\section*{Freeze-out in a compensated semiconductor: the missing acceptor charge}

In an n-type semiconductor with compensating acceptors, the electrons supplied by the donors are shared among the conduction band, the donors and the acceptors. We want the density $n$ left in the band as a function of the temperature $T$. The first attempt below is wrong, because it leaves the acceptors out of the charge balance. Correcting that one line gives the closed freeze-out law.

\subsection*{Model and conventions}

The sample is uniform, electrically neutral and in thermal equilibrium, with flat bands and a Fermi level $E_F$. It contains $N_D$ donors and $N_A$ acceptors per unit volume, with $0<N_A<N_D$. The elementary charge is $q>0$, and $k$ is Boltzmann's constant. The results hold under three further premises.

\begin{enumerate}
\item Each donor is an isolated centre with a single level at $E_c-E_d$, where $E_c$ is the conduction band edge and the binding energy $E_d>0$ is a constant. A donor is either empty and positive (density $N_D^+$), or neutral with one electron in one of $g$ equivalent states (density $N_D^0$). Thus $N_D^++N_D^0=N_D$.
\item The acceptor levels and the valence band lie so far below $E_F$ that we take them as full. Each acceptor then carries the charge $-q$, and there are no holes.
\item The conduction band is parabolic, with a density-of-states mass $m_d$ that includes the number of valleys. Its electrons are nondegenerate and follow Boltzmann statistics.
\end{enumerate}

The numerical example is a model of antimony-doped germanium with $N_D=1.0 \times 10^{14}$~cm$^{-3}$, between $4$ and $20$~K. We assume the round values $E_d=10$~meV, $m_d=0.55$ free-electron masses, $g=2$ and $N_A=1.0 \times 10^{13}$~cm$^{-3}$. All numerical results belong to this model and are not measured properties of Ge:Sb.

\subsection*{The common starting point}

Integrating the density of states with the Boltzmann factor, over the kinetic energy $\epsilon$, gives
\begin{equation}
n=\frac{(2m_d)^{3/2}}{2\pi^2\hbar^3}\int_0^\infty \sqrt{\epsilon}\;e^{-(E_c+\epsilon-E_F)/kT}\,d\epsilon
=N_c\,e^{-(E_c-E_F)/kT},
\label{eq:band}
\end{equation}
with the effective density of states
\begin{equation}
N_c=2\left(\frac{m_d kT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}
Premise 3 therefore requires $n\ll N_c$.

In the grand canonical ensemble an empty donor has the weight 1, and each of its $g$ occupied states has the weight $e^{(E_F-E_c+E_d)/kT}$. Hence
\begin{equation}
\frac{N_D^0}{N_D^+}=g\,e^{(E_F-E_c+E_d)/kT}.
\label{eq:occ}
\end{equation}
Dividing Eq.~\eqref{eq:band} by Eq.~\eqref{eq:occ} removes the Fermi level and leaves a law of mass action,
\begin{equation}
\frac{n\,N_D^+}{N_D^0}=n_1,\qquad n_1=\frac{N_c}{g}\,e^{-E_d/kT}.
\label{eq:mass}
\end{equation}
The density $n_1$ depends on temperature but not on the doping densities. Equation~\eqref{eq:mass} and the donor sum are two relations for the three unknowns $n$, $N_D^+$ and $N_D^0$, so one more is needed.

\subsection*{The wrong attempt}

\textbf{The reasoning in this section is wrong for the stated sample.} Its electron density is written $n_w$ to keep it apart from the correct one.

The argument runs: every electron in the band has left one ionised donor behind, so the two densities are equal,
\begin{equation}
N_D^+=n_w,\qquad N_D^0=N_D-n_w.\qquad\text{(wrong)}
\label{eq:slip}
\end{equation}
Substitution in Eq.~\eqref{eq:mass} gives
\begin{equation}
\frac{n_w^2}{N_D-n_w}=n_1,\qquad\text{(wrong)}
\label{eq:wronglaw}
\end{equation}
a quadratic whose positive root is
\begin{equation}
n_w=\frac{2n_1N_D}{n_1+\sqrt{n_1^2+4n_1N_D}}.\qquad\text{(wrong)}
\label{eq:wrongroot}
\end{equation}
On cooling, $n_1$ falls far below $N_D$, and the root becomes
\begin{equation}
n_w\simeq\sqrt{n_1N_D}=\sqrt{\frac{N_cN_D}{g}}\;e^{-E_d/2kT}.\qquad\text{(wrong)}
\label{eq:wrongcold}
\end{equation}
The attempt thus predicts that the energy in the exponent stays at $E_d/2$ however cold the sample gets. By Eq.~\eqref{eq:band}, it also sends the Fermi level to $E_c-E_d/2$ as $T\to0$. Its wrong answer at $4$~K is $n_w=4.45 \times 10^{8}$~cm$^{-3}$.

\subsection*{The symptom: the electrons do not add up}

Count the electrons in the solution just found. There are $n_w$ in the band, $N_D-n_w$ on donors and, by premise 2, $N_A$ on acceptors. The sum is $N_D+N_A$, although the donors supplied $N_D$. The solution contains $N_A$ electrons per unit volume that have no source.

The same defect shows in the number of empty donors. Filling the acceptors takes $N_A$ electrons from the donors, so any valid solution has $N_D^+\ge N_A$. The attempt has $N_D^+=n_w$, which tends to zero on cooling. By Eq.~\eqref{eq:wronglaw} it breaks the bound when $n_1<N_A^2/(N_D-N_A)$, which in the model means below $11.2$~K. At $4$~K it has $2.2 \times 10^{4}$ charged acceptors for each charged donor.

The surplus electrons are a space charge,
\begin{equation}
\rho=q\,(N_D^+-n_w-N_A)=-qN_A ,
\end{equation}
at every temperature. Put this charge in a slab of thickness $L$ and relative permittivity $\varepsilon_r$. Poisson's equation for the potential, $d^2\phi/dx^2=qN_A/(\varepsilon_r\varepsilon_0)$, integrated twice, shows that the mean potential of the two faces exceeds that of the centre by
\begin{equation}
\Delta\phi=\frac{qN_AL^2}{8\varepsilon_r\varepsilon_0}.
\end{equation}
For the model we adopt the compiled room-temperature value for germanium, $\varepsilon_r=16.2$ (Ioffe Institute). With $L=0.1$~mm, the result is $\Delta\phi=14$~V. The corresponding band bending is $1400$ times the donor binding energy, in a calculation that assumed flat bands. The attempt contradicts its own premises.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}. Every band electron does come from a donor, but the converse fails: an ionised donor may have lost its electron to an acceptor. Neutrality equates the positive charge to \emph{all} the negative charge, so the line must read
\begin{equation}
N_D^+=n+N_A,\qquad N_D^0=N_D-N_A-n .
\label{eq:neutral}
\end{equation}
Equation~\eqref{eq:mass} needs no change, because its derivation made no use of neutrality.

\subsection*{The mended derivation}

Inserting Eq.~\eqref{eq:neutral} in Eq.~\eqref{eq:mass} gives the freeze-out law
\begin{equation}
\frac{n\,(n+N_A)}{N_D-N_A-n}=n_1 .
\label{eq:law}
\end{equation}
Clearing the denominator yields
\begin{equation}
n^2+(N_A+n_1)\,n-n_1(N_D-N_A)=0 .
\end{equation}
The product of the two roots is $-n_1(N_D-N_A)$, which is negative, so one root is positive and the other negative. The positive one is
\begin{equation}
n=\tfrac12\left[\sqrt{(N_A+n_1)^2+4n_1(N_D-N_A)}-(N_A+n_1)\right].
\end{equation}
Multiplying and dividing by the sum of the two terms in the bracket removes the subtraction and gives the closed form
\begin{equation}
\boxed{\;n=\frac{2n_1(N_D-N_A)}{(N_A+n_1)+\sqrt{(N_A+n_1)^2+4n_1(N_D-N_A)}}\;}
\label{eq:closed}
\end{equation}

This solution passes the checks that the attempt failed. The left side of Eq.~\eqref{eq:law} rises steadily from zero to infinity as $n$ goes from zero to $N_D-N_A$, so the root lies in that interval. Consequently $N_A<N_D^+<N_D$, and the electrons in the band, on donors and on acceptors add up to $N_D$. Setting $N_A=0$ turns Eq.~\eqref{eq:closed} into Eq.~\eqref{eq:wrongroot}: the attempt solved the problem of an uncompensated sample.

The bound on $n$ also checks premise 3. Since $N_c$ grows with temperature, its value at $4$~K, $1.58 \times 10^{16}$~cm$^{-3}$, gives $n/N_c<0.0057$ over the whole range of the model.

\subsection*{Three regimes and the activation energy}

For $n_1\gg N_D$, Eq.~\eqref{eq:closed} saturates at $n\simeq N_D-N_A$. On cooling, $n$ drops far below this value and can be omitted from the denominator of Eq.~\eqref{eq:law}. The factor $n+N_A$ in the numerator then distinguishes two cases:
\begin{equation}
n\simeq\sqrt{\frac{N_c\,(N_D-N_A)}{g}}\;e^{-E_d/2kT}
\qquad\text{for } N_A\ll n\ll N_D-N_A ,
\label{eq:half}
\end{equation}
\begin{equation}
n\simeq\frac{N_D-N_A}{N_A}\,\frac{N_c}{g}\;e^{-E_d/kT}
\qquad\text{for } n\ll N_A,\quad n\ll N_D-N_A .
\label{eq:full}
\end{equation}
The energy in the exponent changes from $E_d/2$ to $E_d$ as $n$ falls through $N_A$. The reason is in the product $nN_D^+$ of Eq.~\eqref{eq:mass}. While $n\gg N_A$, the two factors fall together and each takes half of the exponential. Once $n\ll N_A$, the density of empty donors stays near $N_A$, and $n$ takes the whole exponential.

The Fermi level follows from Eqs.~\eqref{eq:occ} and \eqref{eq:neutral}:
\begin{equation}
E_c-E_F=E_d-kT\,\ln\frac{N_D-N_A-n}{g\,(n+N_A)} .
\label{eq:fermi}
\end{equation}
As $T\to0$ the logarithm tends to a constant, so $E_F$ approaches the partly filled donor level.

To describe the slope between the regimes, define the local activation energy $E_a=-d\ln n/d(1/kT)$. Because $N_c\propto T^{3/2}$, the same derivative of $n_1$ is $E_d+\tfrac32kT$. Differentiating the logarithm of Eq.~\eqref{eq:law} with respect to $\ln n$ and using the chain rule gives
\begin{equation}
E_a=s\left(E_d+\tfrac32kT\right),\qquad
\frac1s=\frac{d\ln n_1}{d\ln n}=1+\frac{n}{n+N_A}+\frac{n}{N_D-N_A-n}.
\label{eq:slope}
\end{equation}
The factor $s$ decreases steadily with $n$. It is close to 1 in the regime of Eq.~\eqref{eq:full}, close to $\tfrac12$ in that of Eq.~\eqref{eq:half}, and tends to zero at saturation. For the attempt, putting $N_A=0$ gives $s_w=(N_D-n_w)/(2N_D-n_w)$, which is below $\tfrac12$ at every temperature.

Two temperatures locate the change. By Eq.~\eqref{eq:law}, $n=N_A$ is reached at $n_1=2N_A^2/(N_D-2N_A)$, provided $N_D>2N_A$; in the model this happens at $12.0$~K. The value $s=\tfrac12$ requires $n/(N_D-N_A-n)=N_A/(n+N_A)$, which is the condition $n_1=N_A$, met at $13.6$~K.

An extended range with $s$ near $\tfrac12$ needs weak compensation. A factor of ten in each inequality of Eq.~\eqref{eq:half} requires $(N_D-N_A)/N_A\ge10^2$. The model has a ratio of $9$, so its slope passes through $s=\tfrac12$ without such a range.

The correct density $n$ stays close to the wrong $n_w$ while both lie above $N_A$, but below $N_A$ it joins the limit of Eq.~\eqref{eq:full} and falls about twice as steeply. The plot shows Eqs.~\eqref{eq:closed}, \eqref{eq:wrongroot} and \eqref{eq:full} against $1/T$, from 20~K on the left to 4~K on the right, for the model with $N_D=1.0 \times 10^{14}$~cm$^{-3}$, $N_A=1.0 \times 10^{13}$~cm$^{-3}$ and $E_d=10$~meV.

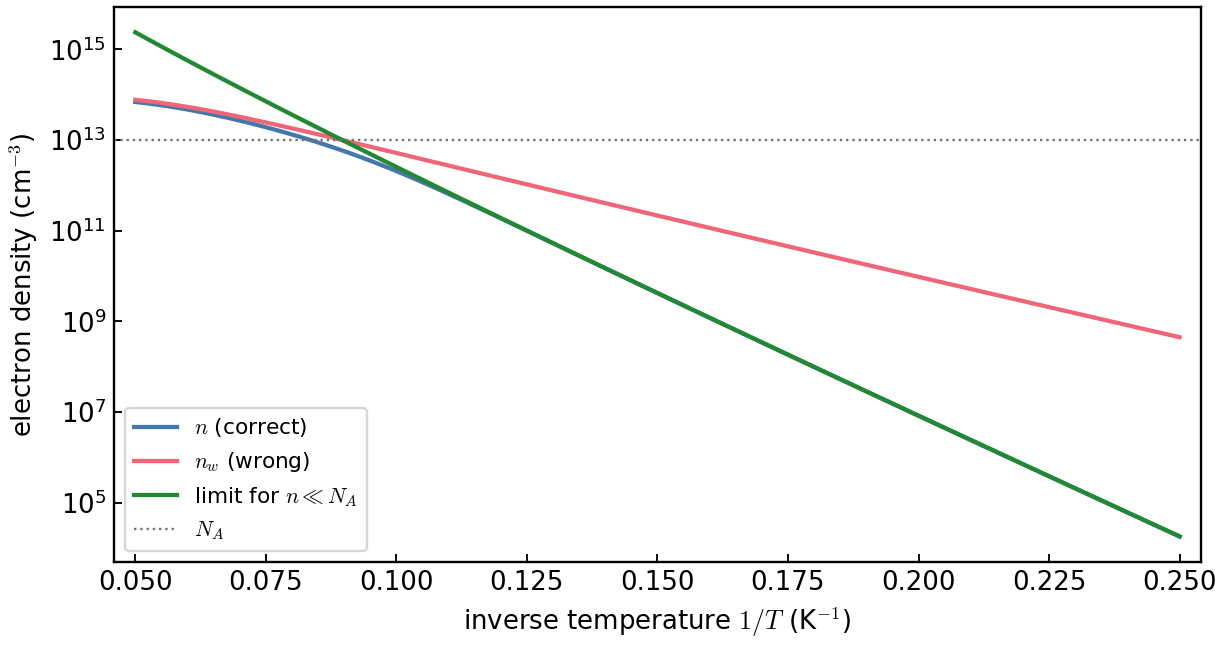

\subsection*{The size of the error}

The attempt overestimates $n$ at every temperature. At equal electron density below $N_D-N_A$, the left side of Eq.~\eqref{eq:law} exceeds that of Eq.~\eqref{eq:wronglaw}. Both increase with density, so the correct one reaches $n_1$ first. The table compares Eqs.~\eqref{eq:wrongroot} and \eqref{eq:closed} for the model, with activation energies from Eq.~\eqref{eq:slope}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ & $n_w$ (wrong) & $n$ (correct) & $n_w/n$ & $E_a$ (wrong) & $E_a$ (correct)\\
(K) & (cm$^{-3}$) & (cm$^{-3}$) & & (meV) & (meV)\\
\hline
$4$ & $4.45 \times 10^{8}$ & $1.78 \times 10^{4}$ & $2.50 \times 10^{4}$ & $5.26$ & $10.5$\\
$6$ & $7.59 \times 10^{10}$ & $5.19 \times 10^{8}$ & $146$ & $5.39$ & $10.8$\\
$8$ & $1.05 \times 10^{12}$ & $9.95 \times 10^{10}$ & $10.6$ & $5.49$ & $10.9$\\
$10$ & $5.19 \times 10^{12}$ & $2.07 \times 10^{12}$ & $2.51$ & $5.50$ & $9.45$\\
$15$ & $3.90 \times 10^{13}$ & $3.31 \times 10^{13}$ & $1.18$ & $4.52$ & $5.08$\\
$20$ & $7.75 \times 10^{13}$ & $6.93 \times 10^{13}$ & $1.12$ & $2.32$ & $2.41$\\
\hline
\end{tabular}
\end{center}

At $20$~K the attempt is too high by $12$\%. At $4$~K it is too high by more than four orders of magnitude. There it puts the Fermi level $5.99$~meV below the band edge, whereas Eq.~\eqref{eq:fermi} gives $9.48$~meV. Dividing Eq.~\eqref{eq:wrongcold} by Eq.~\eqref{eq:full} shows that the error grows without bound on cooling:
\begin{equation}
\frac{n_w}{n}\simeq\frac{N_A}{N_D-N_A}\sqrt{\frac{N_D}{n_1}}\;\propto\;T^{-3/4}\,e^{E_d/2kT}.
\end{equation}

The slip also corrupts a binding energy extracted from a slope. Treat the correct densities at $T_1=4$~K and $T_2=6$~K as data, and write $\Delta=1/kT_1-1/kT_2$. Reading them with Eq.~\eqref{eq:wrongcold} means removing a factor $T^{3/4}$ and doubling the slope. Since the data follow Eq.~\eqref{eq:full}, this returns
\begin{equation}
E_d^{\mathrm{fit}}=\frac{2}{\Delta}\ln\frac{n(T_2)\,T_2^{-3/4}}{n(T_1)\,T_1^{-3/4}}
\simeq2E_d+\frac{3}{2\Delta}\ln\frac{T_2}{T_1},
\end{equation}
or $20.6$~meV, more than twice the value put in. Removing $T^{3/2}$ and leaving the slope undoubled, as Eq.~\eqref{eq:full} prescribes, returns $10.0$~meV.

Finally, a small ratio $N_A/N_D$ does not justify the slip. Put $n=n_w/2$ in Eq.~\eqref{eq:law} and eliminate $N_D$ with Eq.~\eqref{eq:wronglaw}. The acceptor density at which the attempt is too high by a factor of two is then
\begin{equation}
N_A^{*}=\frac{n_w\,(3n_w+2n_1)}{2\,(n_w+2n_1)}\simeq\tfrac32\,n_w
\qquad\text{for } n_1\ll n_w .
\end{equation}
At $4$~K this is $6.7 \times 10^{8}$~cm$^{-3}$, a fraction $6.7 \times 10^{-6}$ of the donor density. Dropping the acceptors from $N_D^+=n+N_A$ requires $N_A\ll n$, and because $n$ tends to zero on cooling, any nonzero acceptor density violates this condition at a low enough temperature.